# Czochralski diameter stability: the fixed-angle slip

The first derivation on this page is **wrong**. It holds the meniscus angle fixed while differentiating the meniscus height with respect to the crystal radius. As a result it reverses one of the two stability conditions and loses the other.

## Variables and premises

A round crystal of radius $R$ is pulled at a constant speed $v>0$ relative to a melt surface whose level stays constant. The growth front is flat and lies at a height $h$ above that level. The meniscus meets the crystal at the edge of the front. There its tangent makes an angle $\alpha$ with the vertical, counted positive when the meniscus flares outward on the way down. The crystal keeps its radius when $\alpha$ equals the growth angle $\alpha_0$, which is taken as constant. A dot denotes a time derivative, and angles in formulas are in radians.

**Growth equation.** Pulling carries the front up, and freezing at the speed $v_g$ moves it down. The heat flow is taken to follow $R$ and $h$ without delay, so

$$\dot h = v - v_g(R,h). \tag{1}$$

**Flank equation.** The newly frozen surface leans outward from the vertical by $\alpha-\alpha_0$, so

$$\dot R = v_g\tan(\alpha-\alpha_0). \tag{2}$$

**Meniscus relation.** The meniscus is taken to be in hydrostatic equilibrium at each instant, with

$$h=h(R,\alpha),\qquad h_R=\left(\frac{\partial h}{\partial R}\right)_{\alpha}>0,\qquad h_\alpha=\left(\frac{\partial h}{\partial \alpha}\right)_{R}<0. \tag{3}$$

A steady cylinder has $v_g=v$ and $\alpha=\alpha_0$. Small departures from it are written $\delta R$, $\delta h$ and $\delta\alpha$, and all coefficients are evaluated in the steady state. To first order, (1) becomes

$$\delta\dot h=A_{hR}\,\delta R+A_{hh}\,\delta h,\qquad A_{hR}=-\frac{\partial v_g}{\partial R},\qquad A_{hh}=-\frac{\partial v_g}{\partial h}. \tag{4}$$

We define a rate $K$ and a time $\tau$ by

$$K=A_{hR}+h_RA_{hh},\qquad \tau=\frac{|h_\alpha|}{v}.$$

## The wrong attempt

**Step 1 (wrong).** "A cylinder grows with $\alpha=\alpha_0$, so the height is $h(R,\alpha_0)$, a function of the radius." Differentiating at this fixed angle gives

$$\delta h=h_R\,\delta R,\qquad \delta\dot h=h_R\,\delta\dot R. \tag{W1}$$

**Step 2.** Inserting (W1) in the growth equation (4) leaves one equation for one unknown:

$$h_R\,\delta\dot R=(A_{hR}+h_RA_{hh})\,\delta R=K\,\delta R. \tag{W2}$$

**Step 3.** A radius error then varies as $e^{\lambda_w t}$, with $\lambda_w=K/h_R$. Since $h_R>0$, it decays when $K<0$. For $A_{hh}<0$ the attempt concludes:

$$\text{stable when}\quad A_{hR}<h_R|A_{hh}|\qquad\text{(wrong)}. \tag{W3}$$

## The symptom

**The solution violates the flank equation.** If $\alpha=\alpha_0$ at all times, (2) gives $\dot R=0$. The attempt has the radius changing exponentially at the same angle. For $K\ne0$ the two statements are compatible for no error other than $\delta R=0$. Substituting the answer back into (2), which the attempt never used, exposes the slip.

Two further checks fail.

- **The rate diverges when a coupling is switched off.** Let $h_R\to0$ at fixed $A_{hR}\ne0$ and $A_{hh}$. Then $|\lambda_w|\to\infty$, although nothing in (1) to (3) becomes singular when the height stops depending on the radius.
- **The radius moves the wrong way.** Take $K>0$ and start with $\delta R>0$ and $\alpha=\alpha_0$. At that instant (2) gives $\dot R=0$, and (4) gives $\delta\dot h=K\,\delta R>0$. The front rises, so $\alpha$ falls below $\alpha_0$ because $h_\alpha<0$, and the crystal begins to narrow. The attempt has it widening.

## The faulty line

The fault is (W1); steps 2 and 3 follow correctly from it. The equality $\alpha=\alpha_0$ belongs to the steady state and does not constrain a disturbance. The full differential of (3) is

$$\delta h=h_R\,\delta R+h_\alpha\,\delta\alpha. \tag{5}$$

The partial derivative $h_R$ has been used as though it were the total derivative $dh/dR$ along the motion. The dropped term is of first order, like the term that was kept, and it contains the angle error that drives the radius. Dropping it confines the state to the line $\delta h=h_R\,\delta R$, whereas $\delta R$ and $\delta h$ can be chosen independently.

## The mended derivation

Solve (5) for the angle, using $h_\alpha=-|h_\alpha|$:

$$\delta\alpha=\frac{h_R\,\delta R-\delta h}{|h_\alpha|}.$$

Next linearise (2). The change in $v_g$ multiplies $\tan 0=0$ and drops out, which leaves

$$\delta\dot R=v\,\delta\alpha=\frac{h_R\,\delta R-\delta h}{\tau}. \tag{6}$$

Equations (6) and (4) form the system

$$\frac{d}{dt}\begin{pmatrix}\delta R\\ \delta h\end{pmatrix}=M\begin{pmatrix}\delta R\\ \delta h\end{pmatrix},\qquad M=\begin{pmatrix}h_R/\tau&-1/\tau\\ A_{hR}&A_{hh}\end{pmatrix}.$$

Its trace is $h_R/\tau+A_{hh}$ and its determinant is $K/\tau$. Solutions proportional to $e^{\lambda t}$ therefore obey

$$\tau\lambda^2-(h_R+\tau A_{hh})\,\lambda+K=0. \tag{7}$$

By the Routh–Hurwitz criterion, both roots have negative real parts if and only if the trace is negative and the determinant is positive. A negative trace requires $A_{hh}<0$, so that $K=A_{hR}-h_R|A_{hh}|$. The linearised cylinder is thus asymptotically stable if and only if

$$\boxed{A_{hh}<-\frac{v\,h_R}{|h_\alpha|}\qquad\text{and}\qquad A_{hR}>h_R\,|A_{hh}|.} \tag{8}$$

At fixed height, (6) makes a radius error grow at the capillary rate $h_R/\tau$. The first condition says that the thermal relaxation of the height must be faster than this. Along the curve $h(R,\alpha_0)$ we have $dv_g/dR=-K$, so the second condition says that a wider crystal must freeze more slowly on that curve.

| Case | Wrong attempt | Roots of (7) |
|---|---|---|
| $K<0$ | stable | real, of opposite sign: unstable |
| $K>0$, negative trace | unstable | both real parts negative: stable |
| $K>0$, positive trace | unstable | both real parts positive: unstable |

Every state that the attempt calls stable is a saddle, and every state that satisfies (8) is called unstable.

Setting $\tau=0$ in (7) gives back $\lambda_w$. As $\tau\to0$ with the other coefficients fixed, one root does tend to $K/h_R$, but the other grows as $+h_R/\tau$. Even in this limit the attempt misses a growing mode.

## Size of the error: a 300 mm crystal behind a hot shield

We treat a model of a silicon puller with crystal diameter 300 mm, pull speed 0.01 mm/s and a radiation shield at $T_s$ = 1500 K, under gravity $g$ = 9.81 m/s². The following parameters are all assumed, so the results belong to the model and are not properties of silicon.

| Assumed parameter | Value |
|---|---|
| Surface tension $\gamma$ | 0.7 N/m |
| Melt density $\rho$ | 2500 kg/m³ |
| Growth angle $\alpha_0$ | 10° |
| Melting temperature $T_m$ | 1700 K |
| Crystal conductivity $k_s$ | 20 W/(m K) |
| Crystal emissivity $\varepsilon$ | 0.7 |
| Latent heat per volume $L$ | 4 J/mm³ |

### Capillary coefficients

The capillary length is $\ell=\sqrt{\gamma/\rho g}$ = 5.34 mm. Let the meniscus have height $z$ and slope angle $\theta$ to the horizontal at distance $r$ from the axis, on a melt of unbounded width. The Young–Laplace equation reads

$$\sin\theta\,\frac{d\theta}{dz}-\frac{\sin\theta}{r}=\frac{z}{\ell^2}.$$

Integrating from the flat surface, where $z=0$ and $\theta=0$, to the front, where $z=h$ and $\theta=\pi/2-\alpha$, gives

$$1-\sin\alpha=\frac{h^2}{2\ell^2}+\int_0^h\frac{\sin\theta}{r}\,dz.$$

To first order in $\ell/R$, the integral is evaluated with $r=R$ and the straight-wall profile $z=2\ell\sin(\theta/2)$. With $c=\cos(\pi/4-\alpha/2)$, the result is

$$h^2=2\ell^2(1-\sin\alpha)-\frac{8\ell^3}{3R}\,(1-c^3).$$

We adopt this as the model's relation (3). Its derivatives are

$$h_R=\frac{4\ell^3(1-c^3)}{3hR^2},\qquad h_\alpha=-\frac{\ell^2\cos\alpha}{h}\left(1-\frac{\ell c}{R}\right).$$

At $\alpha_0$ they give $h$ = 6.76 mm, $h_R$ = 7.36 × 10⁻⁴ and $h_\alpha$ = −4.05 mm per radian. Hence $\tau$ = 405 s.

### Thermal coefficients

The heat balance at the front is $Lv_g=q_s-q_l$, where $q_s$ is the flux into the crystal and $q_l$ the flux from the melt.

The model crystal is a semi-infinite cylinder of the current radius, with one temperature $T$ per cross-section and no heat carried by its motion. Its grey flank radiates to a black shield that surrounds its whole length. With $x$ the distance above the front and $\sigma$ the Stefan–Boltzmann constant,

$$k_s\frac{d^2T}{dx^2}=\frac{2\varepsilon\sigma}{R}\,(T^4-T_s^4).$$

Multiply by $dT/dx$ and integrate from the front, at $T_m$, to the far end, where $T=T_s$ and the gradient vanishes:

$$q_s=\sqrt{\frac{4k_s\varepsilon\sigma\,\Phi}{R}},\qquad \Phi=\frac{T_m^5-T_s^5}{5}-T_s^4\,(T_m-T_s).$$

Melt heat is taken to be conducted across the height $h$ from a fixed superheat at the melt level, so $q_l\propto1/h$. The superheat is set to make the steady flux $q_l=q_s-Lv$. This gives $q_s$ = 8.08 × 10⁴ W/m² and $q_l$ = 4.08 × 10⁴ W/m². Since $q_s\propto R^{-1/2}$, the definitions in (4) yield

$$A_{hR}=\frac{q_s}{2RL},\qquad A_{hh}=-\frac{q_l}{Lh}.$$

### The two answers compared

Both conditions in (8) hold:

- $A_{hh}$ = −0.00151 s⁻¹ lies below $-vh_R/|h_\alpha|$ = −1.82 × 10⁻⁶ s⁻¹.
- $A_{hR}$ = 6.73 × 10⁻⁵ s⁻¹ lies above $h_R|A_{hh}|$ = 1.11 × 10⁻⁶ s⁻¹.

Equation (7) has two real negative roots, a slow one $\lambda_1$ and a fast one $\lambda_2$. Start both calculations from a radius error $\delta R_0$ with $\alpha=\alpha_0$. By (6) the initial slope $\delta\dot R$ is zero, so the mended solution is

$$\frac{\delta R(t)}{\delta R_0}=\frac{\lambda_2e^{\lambda_1t}-\lambda_1e^{\lambda_2t}}{\lambda_2-\lambda_1}.$$

| Quantity | Wrong attempt | Mended result |
|---|---|---|
| Verdict | unstable | stable |
| Leading rate | +0.0900 s⁻¹ | −1.18 × 10⁻⁴ s⁻¹ |
| Its time constant | 11.1 s, growth | 2.36 h, decay |
| Second rate | absent | −0.00139 s⁻¹ |
| $\delta R/\delta R_0$ after 60 s | 221 | 0.9997 |

The attempt has the wrong sign, and its rate is too large in magnitude by a factor of 764. For $\delta R_0$ = 0.1 mm it predicts an initial $\dot R$ of 0.00900 mm/s. By (2) that speed needs $\alpha-\alpha_0$ = 42°, where the attempt assumed zero.

For a single mode, (6) gives $\delta\alpha=\lambda\,\delta R/v$. The ratio of the dropped term in (5) to the kept term is therefore $-\tau\lambda/h_R$. It equals 64.7 for the slow mode and 764 for the fast one, so the attempt discards the larger term in both.

### Raising the shield temperature

Now vary $T_s$ at fixed $R$ and $v$, resetting the superheat each time and keeping $q_l>0$. The second condition in (8) becomes $q_s>(2Rh_R/h)\,q_l$. It holds throughout, because $q_l<q_s$ and $2Rh_R/h$ = 0.0327 is below one. The attempt thus calls the crystal unstable at each of these shield temperatures.

The first condition becomes

$$q_s>Lv\,(1+\eta),\qquad \eta=\frac{h\,h_R}{|h_\alpha|},$$

with $\eta$ = 0.00123. Since $d\Phi/dT_s=-4T_s^3(T_m-T_s)<0$, a hotter shield lowers $q_s$. The model crystal is stable for shield temperatures below 1607 K, which is 0.12 K short of the temperature at which $q_l$ reaches zero. At the stability limit the trace vanishes and (7) gives $\lambda=\pm i\sqrt{K/\tau}$. The radius then oscillates without damping, with a period of 6.08 h, a motion that the single real rate of (W2) cannot describe.

The two conditions in (8) are drawn as boundaries in the plane of $|A_{hh}|$ and $A_{hR}$, for $A_{hh}<0$ and with $h_R$ = 7.36 × 10⁻⁴ and $\tau$ = 405 s held fixed. The cylinder is stable above the line $K=0$ and to the right of the vertical line of zero trace, whereas (W3) calls it stable everywhere below the line $K=0$. As the shield is heated from $T_s$ = 1500 K (marked point), the model crystal moves left along its curve, stays above $K=0$, and loses stability at 1607 K by crossing the boundary that the attempt lacks.

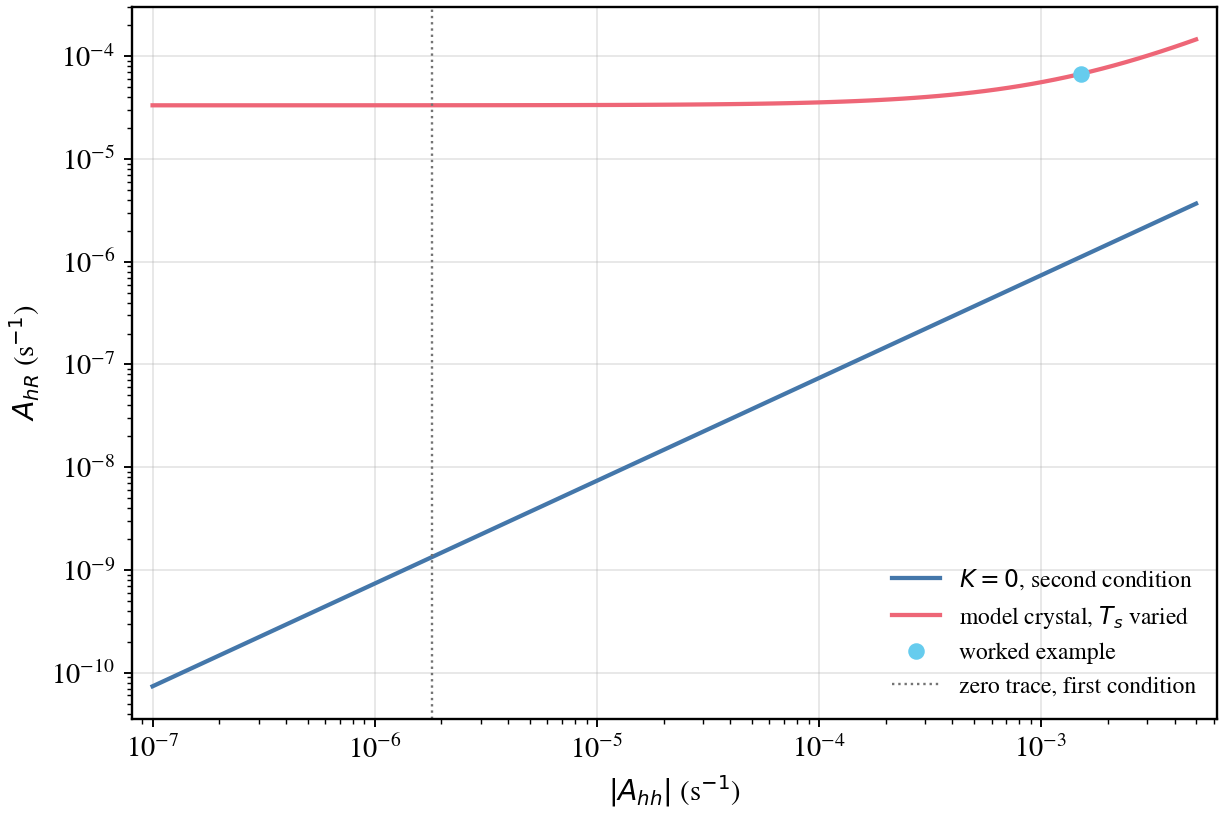

